Appendix A. Limits and scaling of the cluster enhancement from overlapping cascades

A.1 Premises and dimensionless groups

A cluster of n identical atoms (n ≥ 2) strikes a flat target at normal incidence. Its atoms share one velocity, and each has kinetic energy E. Let F be the energy deposited per unit depth at the surface in one impact, and F₁ its value for a single atom of energy E. The premises are:

(i) The yield, the number of target atoms ejected per impact, is Y(F) = aF + bF², with a and b positive. The second term is called the spike term.

(ii) Each atom deposits F₁ whether it arrives alone or in a cluster, and the deposits add before ejection begins.

(iii) The deposits overlap fully. They have the same centre and lateral profile, so that cluster and single atom share a and b.

The cluster then deposits F = nF₁. With Yₙ its yield and Y₁ that of a single atom, the enhancement per atom is

R = Yₙ/(nY₁) = (a + nbF₁)/(a + bF₁).  (A1)

Since Y is a pure number, a has the dimension length/energy and b the square of that dimension. The quantities a, b and F₁ form two independent dimensionless groups, aF₁ and x = bF₁/a. The latter is the ratio of the spike term to the linear term for one atom. Multiplying a and b by a common factor changes aF₁ but leaves x and R unchanged, so R is a function of n and x:

R = (1 + nx)/(1 + x) = 1 + (n − 1)x/(1 + x).  (A2)

Its derivative ∂R/∂x = (n − 1)/(1 + x)² is positive, and R rises from 1 to n as x goes from 0 to ∞.

A.2 Limits and crossovers at full overlap

Equation (A2) can be rearranged into two identities, suited to small and large x respectively:

R = 1 + (n − 1)x − (n − 1)x²/(1 + x),  (A3)

R = n − (n − 1)/x + (n − 1)/[x(1 + x)].  (A4)

Each gives the limit, the leading correction and the remainder. In magnitude, the remainder is a fraction x/(1 + x) of the correction in (A3) and a fraction 1/(1 + x) in (A4).

There are two crossovers. The spike term equals the linear term for the cluster at x = 1/n, where R = 2n/(n + 1). It does so for the single atom at x = 1, where R = (n + 1)/2. For large n they enclose a third regime, 1/n ≪ x ≪ 1, in which

R = nx[1 + 1/(nx)]/(1 + x) ≈ nx[1 + 1/(nx) − x].

Here the cluster yield is mainly quadratic while the single-atom yield is mainly linear. The limit R → n therefore requires the spike term to dominate for the single atom, x ≫ 1; the condition nx ≫ 1 is not sufficient.

The logarithmic slope is

∂ln R/∂ln x = (n − 1)/(n + 1 + nx + 1/x).  (A5)

Its denominator is smallest at x = 1/√n, the geometric mean of the two crossovers. There R = √n and the slope is (√n − 1)/(√n + 1). For a dimer this maximum is 0.172, so a dimer has no regime with R proportional to x.

The dimer is compared with clusters of n = 10, 100 and 1000 atoms in the figure, which shows R from (A2) against x on logarithmic axes. Every curve rises from 1 and levels off at n only beyond the single-atom crossover x = 1, but the rise begins earlier for a larger cluster, near x = 1/n. A nearly proportional stretch thus opens between the two crossovers as n grows; they are marked for n = 1000, where the slope reaches 0.94.

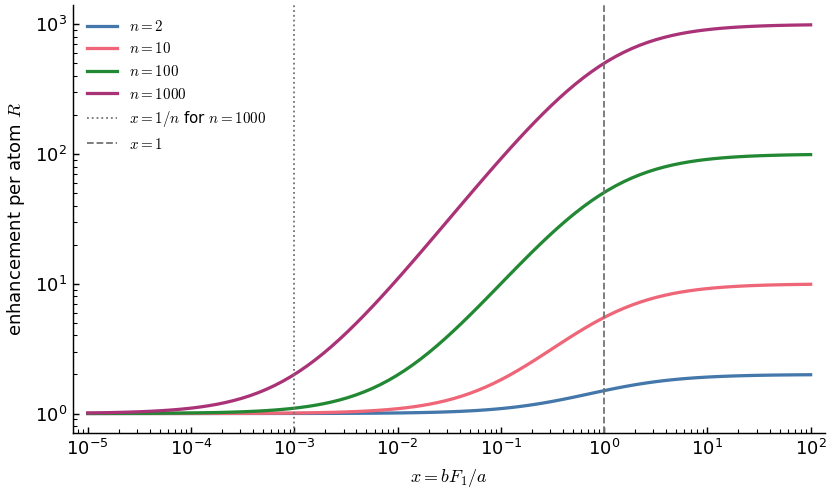

At fixed x, the cluster yield Yₙ = aF₁(n + n²x) passes from linear to quadratic growth in n at n = 1/x. By (A2), the excess R − 1 is n − 1 times that of the dimer.

A.3 Partial overlap

Keep (ii), and replace (i) and (iii) by a local model. Atom i deposits at the surface an energy per unit volume

εᵢ(r) = [F₁/(2πσ²)] exp(−|r − rᵢ|²/(2σ²)),

where r is the position in the surface plane, rᵢ the centre of the deposit and σ its width. The yield per unit area is aε(1 + ε/εₛ), where ε = Σεᵢ and εₛ is a constant energy density. Each εᵢ integrates over the plane to F₁. For two centres a distance dᵢⱼ apart, completing the square gives

∫εᵢεⱼ d²r = [F₁²/(4πσ²)] exp(−dᵢⱼ²/(4σ²)).

For a single atom this reproduces (i), with

b = a/(4πσ²εₛ),  x = σₛ²/σ²,  σₛ² = F₁/(4πεₛ).  (A6)

For a cluster, ε² contains n self terms and n(n − 1) cross terms. Let Ω be the mean of exp(−dᵢⱼ²/(4σ²)) over pairs and impacts. The mean yield and the enhancement are

Yₙ = naF₁(1 + νx),  R = (1 + νx)/(1 + x),  ν = 1 + (n − 1)Ω.  (A7)

At fixed Ω, equations (A3)–(A5) and the crossovers in x thus hold with ν in place of n, and the ceiling of R drops to ν.

For a dimer, let the entry points be a distance d apart. Let each centre be displaced from its entry point by an independent Gaussian variable of zero mean and standard deviation w per axis. The separation then has variance 2w² per axis, and the Gaussian average is

Ω = [σ²/(σ² + w²)] exp(−d²/[4(σ² + w²)]).  (A8)

Geometry adds the groups w/σ and d/σ, with the limits

Ω ≈ 1 − w²/σ² − d²/(4σ²)  for w, d ≪ σ,

Ω ≈ (σ²/w²)[1 − (σ² + d²/4)/w²]  for w ≫ σ, d.

The overlap falls to 1/2 at w = σ when d = 0, and at d = 2σ√(ln 2) when w = 0.

The width σ enters both x and Ω. For a dimer with d = 0, equations (A6)–(A8) combine to

R − 1 = 1/(1 + w²/σₛ² + σ²/σₛ² + w²/σ²).  (A9)

At fixed F₁, εₛ and w > 0, narrow deposits (σ ≪ w, σₛ) lose their overlap, and R − 1 ≈ (σ²/w²)(1 − σ²/w² − σ²/σₛ²). Wide deposits (σ ≫ w, σₛ) lose their spike term, and R − 1 ≈ (σₛ²/σ²)[1 − (σₛ² + w²)/σ²]. The denominator of (A9) is smallest at σ = √(wσₛ), where R − 1 reaches its maximum 1/(1 + w/σₛ)².

A.4 Energy scaling and an energy bound

Suppose the cascades are self-similar, with one length L ∝ Eᵏ, and let a and εₛ be independent of E. Dimensional analysis gives F₁ ∝ E/L and σ ∝ L, so that x ∝ E/L³ by (A6). With x₀ the value at a reference energy E₀,

x = x₀(E/E₀)^(1 − 3k).  (A10)

At full overlap, R falls with energy for k > 1/3, rises for k < 1/3 and is constant for k = 1/3. For k ≠ 1/3, a crossover value x′ is reached at

E′ = E₀(x₀/x′)^(1/(3k − 1)).  (A11)

If each ejected atom takes at least an energy U from the projectile, then UYₙ ≤ nE. By (A7) this requires

νx ≤ E/(UaF₁) − 1,  (A12)

with ν = n at full overlap. This necessary condition restricts the regimes of large n and large x.

A.5 Numbers for Sb₂⁺ on Ge

The singly charged dimer carries E₀ = 15 keV per atom, or 30 keV in all. For an atomic mass M = 121.76 amu its speed √(2E₀/M) is 154 km/s. The reference projectile is one Sb atom of the same speed.

The Ge target is represented by a model with the assumed parameters F₁ = 400 eV/nm, a = 0.01 nm/eV, σ = 1 nm and εₛ = 50 eV/nm³. All the results below belong to this model.

Equation (A6) gives b = 1.59 × 10⁻⁵ nm²/eV² and x₀ = 0.637. At full overlap, Y₁ = 6.55, Y₂ = 18.2 and R = 1.39. The value x₀ lies between the crossovers 1/2 and 1: the spike term supplies 56.0 % of the dimer yield but 38.9 % of the single-atom yield.

With an assumed spacing d = 0.25 nm and an assumed scatter w = 0.5 nm, equation (A8) gives Ω = 0.790. The enhancement drops to 1.31 and its ceiling to ν = 1.79. For d = 0 and σₛ = 0.798 nm, the maximum of (A9) is R = 1.38, at σ = 0.632 nm. The assumed width lies on the wide side of this maximum.

Return to full overlap and take an assumed exponent k = 0.5, so that x = x₀√(E₀/E). Equation (A11) places the crossovers at these energies per atom:

Single-atom crossover, x = 1: 6.08 keV, R = 3/2.

Steepest logarithmic slope, x = 1/√2: 12.2 keV, R = √2.

Dimer crossover, x = 1/2: 24.3 keV, R = 4/3.

Far above these energies, (A3) gives R − 1 ≈ x₀√(E₀/E). Far below them, and within the bound (A12), equation (A4) gives 2 − R ≈ √(E/E₀)/x₀.

With an assumed U = 4 eV, the dimer satisfies (A12) at E₀ and at all three crossover energies. For larger, fully overlapping clusters at 15 keV per atom, the same bound limits the model to n ≤ 1470.